## Appendix A. Response of the incoherent scattering function of lithium

### A.1 The Waller–Hartree function

An atom with $N$ nonrelativistic electrons and a fixed nucleus scatters X-rays of wavelength $\lambda$ through the angle $2\theta$. The scattering vector $\mathbf q$ has the magnitude $q=4\pi\sin\theta/\lambda$. We work to first order in the term of the electron–field coupling that is quadratic in the vector potential, and omit the term linear in it. The photon energy is taken to be so much larger than the energy transfers that one photon energy and one $\mathbf q$ serve for all final states.

In units of the Thomson cross section, the differential cross section for the transition from the initial state $|0\rangle$ to a state $|n\rangle$ is then $|\langle n|F|0\rangle|^2$, where $F=\sum_j e^{i\mathbf q\cdot\mathbf r_j}$. By closure, the sum over all $n$ is the initial-state expectation value $\langle F^\dagger F\rangle$. Subtracting the elastic term $n=0$ leaves the incoherent scattering function

$$S=\langle F^\dagger F\rangle-|\langle F\rangle|^2. \tag{A1}$$

Let the initial state be a Slater determinant of orthonormal spin orbitals, and define $f_{ij}=\langle i|e^{i\mathbf q\cdot\mathbf r}|j\rangle$. This element includes the spin overlap and so vanishes between opposite spins. The terms of $F^\dagger F$ in which both factors act on the same electron add up to $N$. The others give a direct and an exchange contribution:

$$\langle F^\dagger F\rangle=N+\sum_{i\ne j}\left(f_{ii}^*f_{jj}-|f_{ij}|^2\right). \tag{A2}$$

Since $|\langle F\rangle|^2=\sum_i|f_{ii}|^2+\sum_{i\ne j}f_{ii}^*f_{jj}$, the direct contribution cancels in (A1), and the Waller–Hartree result follows:

$$S=N-\sum_i|f_{ii}|^2-\sum_{i\ne j}|f_{ij}|^2. \tag{A3}$$

The last sum runs over ordered pairs of occupied spin orbitals. Because $e^{i\mathbf q\cdot\mathbf r}$ is unitary, $\sum_k|f_{ki}|^2=1$ for a complete set $k$. Equation (A3) is therefore the sum of $|f_{ki}|^2$ over occupied $i$ and empty $k$, and its exchange term removes the transitions into orbitals that other electrons already occupy.

At large $q$ every $f_{ij}$ tends to zero by the Riemann–Lebesgue lemma, so $S\to N$. At small $q$ we have $F=N+i\mathbf q\cdot\mathbf R+\dots$, with $\mathbf R=\sum_j\mathbf r_j$. Equation (A1) is a variance, from which the constant drops out. For a spherically symmetric state $\langle\mathbf R\rangle=0$, and

$$S\to\frac{q^2}{3}\langle R^2\rangle\qquad(q\to0). \tag{A4}$$

### A.2 The reference model

From here on, lengths are in units of the Bohr radius $a_0$, and $q$ and the orbital exponents are in units of $1/a_0$. Neutral lithium is represented by the determinant $1s{\uparrow}\,1s{\downarrow}\,2s{\uparrow}$ with the orbitals

$$u_1=\sqrt{\frac{a^3}{\pi}}\;e^{-ar},\qquad u_2=\sqrt{\frac{3b^5}{\pi D}}\left(1-\frac{sr}{3}\right)e^{-br}, \tag{A5}$$

where $s=a+b$ and $D=a^2-ab+b^2$. Both are normalized, and the node at $r=3/s$ makes them orthogonal for any positive $a$ and $b$. We assume the core exponent $a$ = 2.7 and the valence exponent $b$ = 0.75. All numerical results below belong to this model.

The angular average of $e^{i\mathbf q\cdot\mathbf r}$ is $\sin(qr)/qr$. The matrix elements thus follow from

$$\int_0^\infty r^2e^{-tr}\,\frac{\sin qr}{qr}\,dr=\frac{2t}{(t^2+q^2)^2}$$

and its first two derivatives with respect to $t$. With $x=q^2/4a^2$ and $y=q^2/4b^2$, they are

$$f_{11}=\frac{1}{(1+x)^2},\qquad f_{22}=\frac{D-(a^2+4ab-3b^2)\,y+b(a+4b)\,y^2}{D\,(1+y)^4}, \tag{A6}$$

$$f_{12}=\frac{Bq^2}{(s^2+q^2)^3},\qquad B=32s\sqrt{\frac{a^3b^5}{3D}}. \tag{A7}$$

The two spin-up electrons form the one pair of equal spins, which (A3) counts in both orders. Hence $S$ consists of a core term, a valence term and an exchange term:

$$S=2\left(1-f_{11}^2\right)+\left(1-f_{22}^2\right)-X,\qquad X=2f_{12}^2. \tag{A8}$$

At small $q$, $f_{ii}=1-q^2\rho_i/6+\dots$, where the mean square radii are

$$\rho_1=\frac{3}{a^2},\qquad \rho_2=\frac{3(5a^2+b^2)}{2b^2D}. \tag{A9}$$

Since $X$ is of order $q^4$, the leading term is $S=Mq^2/3$ with $M=2\rho_1+\rho_2$. This agrees with (A4): the cross terms of $\langle R^2\rangle$ are built from dipole matrix elements between $s$ orbitals, which vanish by parity, so $\langle R^2\rangle=M$. The model has $\rho_1$ = 0.412 and $\rho_2$ = 16.9. The core's share of $M$ is $w_1=2\rho_1/M$ = 0.0463, and the valence share is $w_2=\rho_2/M$ = 0.954.

**Table A1.** The reference model, from (A6)–(A8).

| $q$ | $f_{11}$ | $f_{22}$ | $X$ | $S$ |
|---|---|---|---|---|
| 0.1 | 0.9993 | 0.972 | 2.28 × 10⁻⁷ | 0.05764 |
| 1 | 0.9348 | 0.0229 | 0.00141 | 1.250 |
| 2.5 | 0.6781 | 6.33 × 10⁻⁴ | 0.00711 | 2.073 |
| 8 | 0.09798 | 7.02 × 10⁻⁴ | 1.40 × 10⁻⁴ | 2.981 |

### A.3 Five changes and their predicted effects

The question is how $S$ responds, in sign and size, to each of the following changes, with $\kappa$ = 1.1:

- (a) The determinant is replaced by a simple product of the same spin orbitals.
- (b) The valence exponent $b$ is multiplied by $\kappa$.
- (c) The core exponent $a$ is multiplied by $\kappa$.
- (d) The wavelength is multiplied by $\kappa$ at fixed scattering angle.
- (e) The $2s$ electron is removed at fixed $a$.

In (b) and (c) the orbitals keep the form (A5) and so remain orthonormal. We write $\Delta S$ for the changed value minus the reference value.

Estimates are made at a low point, $q_L$ = 0.1, and at a higher point, $q_H$ = 2.5. At $q_L$ we use the leading power of $q$. At $q_H$ we drop $f_{22}^2$, which in the reference model is less than a thousandth of $X$ there. Finite steps are estimated from derivatives at the reference point: a quantity whose logarithmic derivative with respect to an exponent is $\eta$ is taken to change by the factor $\kappa^\eta$.

**(a) No exchange.** A product state has the same density as the determinant, and therefore the same elastic scattering. Its pair terms lack the exchange contribution of (A2), so the transitions $1s{\uparrow}\to2s{\uparrow}$ and $2s{\uparrow}\to1s{\uparrow}$ are no longer excluded. The function must rise, by $\Delta S=X$.

Orthogonality makes $f_{12}$ vanish at $q=0$, and the oscillation of the phase factor makes it vanish at large $q$. The effect must therefore peak in between. By (A7), $X$ grows as $q^4$, decays as $q^{-8}$, and has its maximum at

$$q_*=\frac{s}{\sqrt2},\qquad X_*=2\left(\frac{4B}{27s^4}\right)^2. \tag{A10}$$

Here $q_*$ = 2.44, close to $q_H$, so we predict $\Delta S\approx X_*$ = 0.00712 at $q_H$. At $q_L$ the ratio of the leading terms gives $\Delta S/S\approx6B^2q^2/(Ms^{12})$ = 3.87 × 10⁻⁶.

**(b) A more compact valence orbital.** At small $q$, $S$ measures the spread of the electron positions, so a contraction must lower it. From (A9),

$$\eta_b=\frac{\partial\ln\rho_2}{\partial\ln b}=-2+\frac{2b^2}{5a^2+b^2}+\frac{b(a-2b)}{D}, \tag{A11}$$

which equals −1.82. The prediction at $q_L$ is $\Delta S/S\approx w_2(\kappa^{\eta_b}-1)$, or −15.2 percent.

At $q_H$ the valence term has saturated at one, and the core term does not depend on $b$. The response must then come from exchange. A contracted $2s$ orbital has a larger amplitude in the core, which favors a larger $f_{12}$. From (A7),

$$\gamma=\frac{\partial\ln X}{\partial\ln b}=5+\frac{b(a-2b)}{D}+\frac{2b}{s}-\frac{12bs}{s^2+q^2}, \tag{A12}$$

where the first two terms are the logarithmic derivative of $u_2(0)^2$. The value of $\gamma$ is 2.98 at $q=0$ and increases with $q$, so the contraction strengthens exchange at every $q>0$. At $q_H$, $\gamma$ = 3.88, and we predict a decrease, $\Delta S\approx-X(\kappa^\gamma-1)$ = −0.00318.

**(c) A more compact core.** A larger $a$ brings $f_{11}$ closer to one and lowers the core term:

$$\frac{\partial}{\partial\ln a}\,2\left(1-f_{11}^2\right)=-\frac{16x}{(1+x)^5}. \tag{A13}$$

This slope is steepest at $x=1/4$, that is at $q=a$, where it equals $-4(4/5)^5$. Keeping the core term alone, to first order in $\ln\kappa$, we predict $\Delta S\approx-16x\ln\kappa/(1+x)^5$ = −0.124 at $q_H$.

At small $q$ the valence orbital responds as well, because orthogonality moves its node inward. Since $\rho_2$ is homogeneous of degree $-2$ in $a$ and $b$, its logarithmic derivative with respect to $a$ is $\eta_a=-2-\eta_b$ = −0.185. Both radii shrink, and the prediction at $q_L$ is

$$\frac{\Delta S}{S}\approx w_1\left(\kappa^{-2}-1\right)+w_2\left(\kappa^{\eta_a}-1\right),$$

or −2.47 percent.

**(d) A longer wavelength.** At fixed angle, $q$ becomes $q/\kappa$. The elements (A6) and (A7) depend on the ratios $q/a$ and $q/b$, so that

$$S(q/\kappa;a,b)=S(q;\kappa a,\kappa b),\qquad -q\frac{\partial S}{\partial q}=a\frac{\partial S}{\partial a}+b\frac{\partial S}{\partial b}. \tag{A14}$$

Lengthening the wave is thus equivalent to contracting the whole atom. To first order in $\ln\kappa$, its effect is the sum of (b) and (c), and $S$ must fall at both points. At $q_L$ the quadratic law gives $\Delta S/S\approx\kappa^{-2}-1$, or −17.4 percent. Near $q_*$ the exchange term is stationary in $q$, so at $q_H$ we predict the core response found in (c), $\Delta S\approx$ −0.124.

**(e) Ionization.** The two electrons of $\mathrm{Li}^+$ have opposite spins, so the ion has no exchange term. At fixed $a$ its function is the core term of (A8), and

$$\Delta S=-1+f_{22}^2+X. \tag{A15}$$

The loss is less than one at every finite $q$ and tends to one as $q\to\infty$. At $q_H$ we predict $\Delta S\approx-1+X$ = −0.993. At small $q$ each electron is weighted by its mean square radius, so removing one electron of three removes much more than a third of $S$. The prediction at $q_L$ is $\Delta S/S\approx-w_2$, or −95.4 percent.

### A.4 The calculated response

Table A2 follows from evaluating (A6)–(A8) before and after each change, without expansion in $q$ or $\ln\kappa$. In row (d), the column heading gives $q$ before the wavelength is changed. At all four points, removing exchange raises $S$ and each of the other changes lowers it.

**Table A2.** Calculated $\Delta S$.

| Change | $q$ = 0.1 | $q$ = 1 | $q$ = 2.5 | $q$ = 8 |
|---|---|---|---|---|
| (a) no exchange | 2.28 × 10⁻⁷ | 0.00141 | 0.00711 | 1.40 × 10⁻⁴ |
| (b) $b\to\kappa b$ | −0.00850 | −0.00360 | −0.00312 | −8.97 × 10⁻⁵ |
| (c) $a\to\kappa a$ | −0.00140 | −0.0405 | −0.120 | −0.0127 |
| (d) $\lambda\to\kappa\lambda$ | −0.00978 | −0.0445 | −0.122 | −0.0128 |
| (e) ionization | −0.0549 | −0.998 | −0.993 | −1.00 |

Table A3 sets the predictions beside these results. All ten predictions have the calculated sign, and the largest deviation is 3.4 percent of the calculated effect.

**Table A3.** Predicted and calculated response: $\Delta S/S$ in percent at $q_L$, and $\Delta S$ at $q_H$.

| Change | $q_L$, predicted | $q_L$, calculated | $q_H$, predicted | $q_H$, calculated |
|---|---|---|---|---|
| (a) | 3.87 × 10⁻⁴ | 3.95 × 10⁻⁴ | 0.00712 | 0.00711 |
| (b) | −15.2 | −14.8 | −0.00318 | −0.00312 |
| (c) | −2.47 | −2.43 | −0.124 | −0.120 |
| (d) | −17.4 | −17.0 | −0.124 | −0.122 |
| (e) | −95.4 | −95.2 | −0.993 | −0.993 |

Splitting the response into the three terms of (A8) checks the mechanisms used in the predictions. At $q_H$ the exchange term amounts to 0.34 percent of $S$, yet it carries the response to (b). The valence term changes there by −5.8 × 10⁻⁷, less than a thousandth of the full change of −0.00312. A product state, which lacks $X$, would show this valence change alone.

In (c) at $q_H$, the core term changes by −0.122 and $X$ changes by −0.00223. Since $X$ enters $S$ with a minus sign, exchange offsets part of the core response. At $q_L$ the core term changes by −4.75 × 10⁻⁴ and the valence term by −9.25 × 10⁻⁴. With the orbitals (A5), the indirect effect through orthogonality is thus the larger of the two.

Rows (b) and (c) of Table A2 add up to row (d) within 2 percent at all four points, in line with the first-order relation (A14). Their relative weights reverse between the low and the higher point. At $q_L$ the response to the valence exponent is 6.1 times the response to the core exponent, whereas at $q_H$ the response to the core exponent is 38 times the response to the valence exponent.

The responses to the valence exponent (b) and to the core exponent (c) are compared with the response to the wavelength (d) in the figure, which shows $-\Delta S$ against $q$ for $\kappa$ = 1.1 and the reference values $a$ = 2.7 and $b$ = 0.75. Curves (b) and (c) cross at $q$ = 0.75, so the wavelength response comes mainly from the valence exponent below this point and from the core exponent above it. The dip in (b) lies just beyond the zero of $f_{22}$ at $q$ = 1.07, where the contraction raises the valence term and partly cancels the decrease due to exchange.

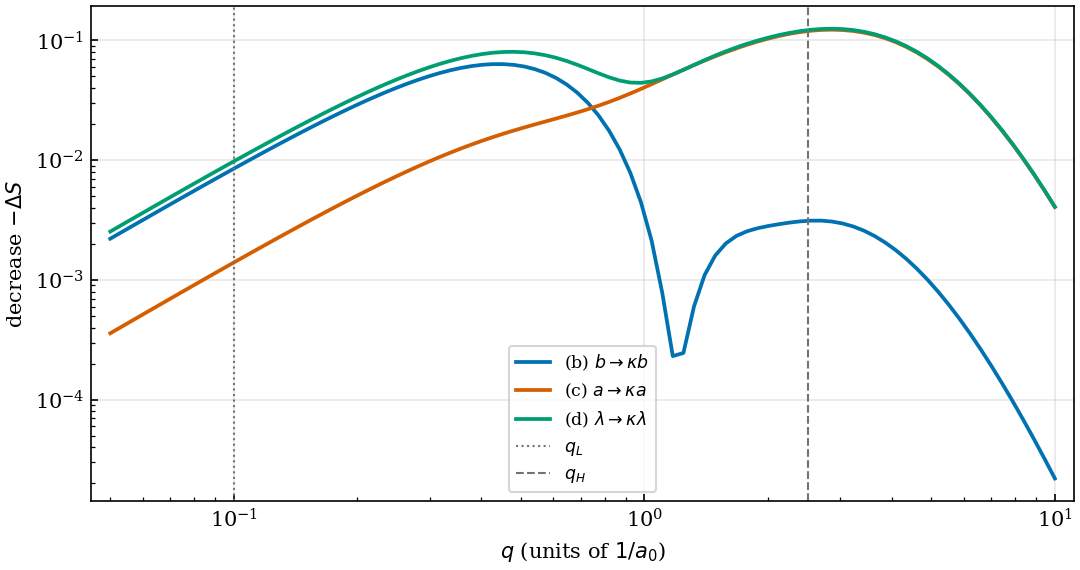

